# Correcting the missing q = 0 point in an exchange sum

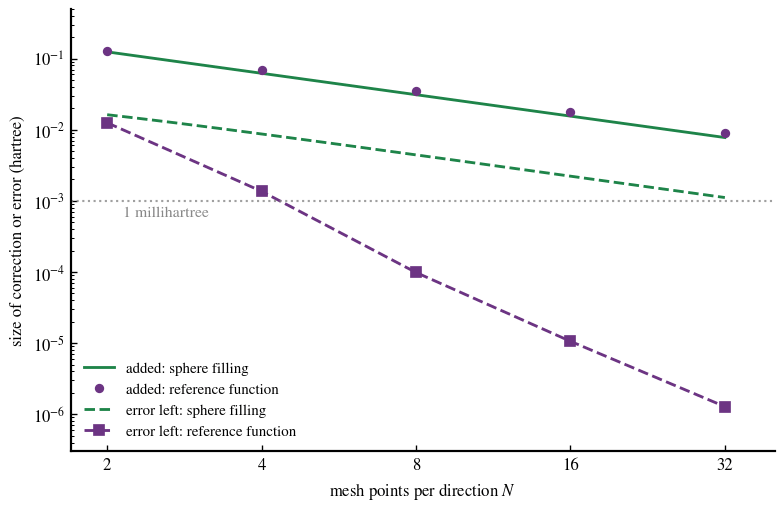

The model is an insulator with one filled, flat band of Gaussian orbitals on a simple cubic lattice, with overlap between neighbours neglected. Its exchange integral is averaged over an $N\times N\times N$ mesh of wavevectors $\mathbf q$. The integrand diverges as $1/q^2$, so the divergent term at $\mathbf q=0$ is dropped and a correction added. "Sphere filling" integrates $1/q^2$ over a sphere with the volume of one mesh cell. The other method sums a periodic reference function with the same divergence on the same mesh, and adds the difference from its known integral.

**1. One mesh point has weight $1/N^3$. Why does the solid green line fall so slowly?**

From $N=2$ to 32 it drops from about 0.12 to 0.008 hartree, a factor of about 16, so it scales as $1/N$. The mesh spacing $h$ is proportional to $1/N$, and the mean of $1/q^2$ over the missing cell grows as $1/h^2\propto N^2$. Multiplied by the weight $1/N^3$, this leaves $1/N$.

**2. The dashed green line ends up parallel to the solid one. Would filling the true cubic cell instead of a sphere help?**

No, it would do worse. At equal volume, a centred sphere captures the most of a function that decreases with $q$. The deficit comes from the neighbouring cells, where $1/q^2$ varies strongly across one cell however fine the mesh. Refinement shrinks this error but not its share of the total, which stays near one eighth.

**3. At $N=32$ the gap between the purple dot and the solid green line equals the dashed green error. At $N=2$ it does not. Why?**

Both corrections start from the same uncorrected sum, and both corrected results lie below the exact integral. The gap is therefore the *difference* between the two remaining errors. At $N=32$ the reference-function error is negligible, so the gap, 0.0011 hartree, is the whole sphere error. At $N=2$ the errors are 0.0162 and 0.0125 hartree, and the gap is only 0.0037. Close agreement between two corrections on a coarse mesh does not show that either is accurate.

**4. Between $N=4$ and 8 the purple squares fall by a factor of about 14. Is the method fourth order?**

A fourth-order method would give 16 per doubling, so the guess is tempting. But the last doubling gives $1.06\times10^{-5}/1.28\times10^{-6}\approx8.3$, close to the 8 of third order. That is the expected limit: subtracting the divergence leaves a remainder that is finite but depends on direction at $\mathbf q=0$, and its error scales as $h^3$.

To explain the steep segment, extend a third-order line back from $N=32$. It predicts $6.6\times10^{-4}$ hartree at $N=4$ and $8.2\times10^{-5}$ at $N=8$. The actual errors are 2.1 and 1.2 times larger. The rapid fall is this coarse-mesh excess dying away, so an order fitted there would promise too much for finer meshes.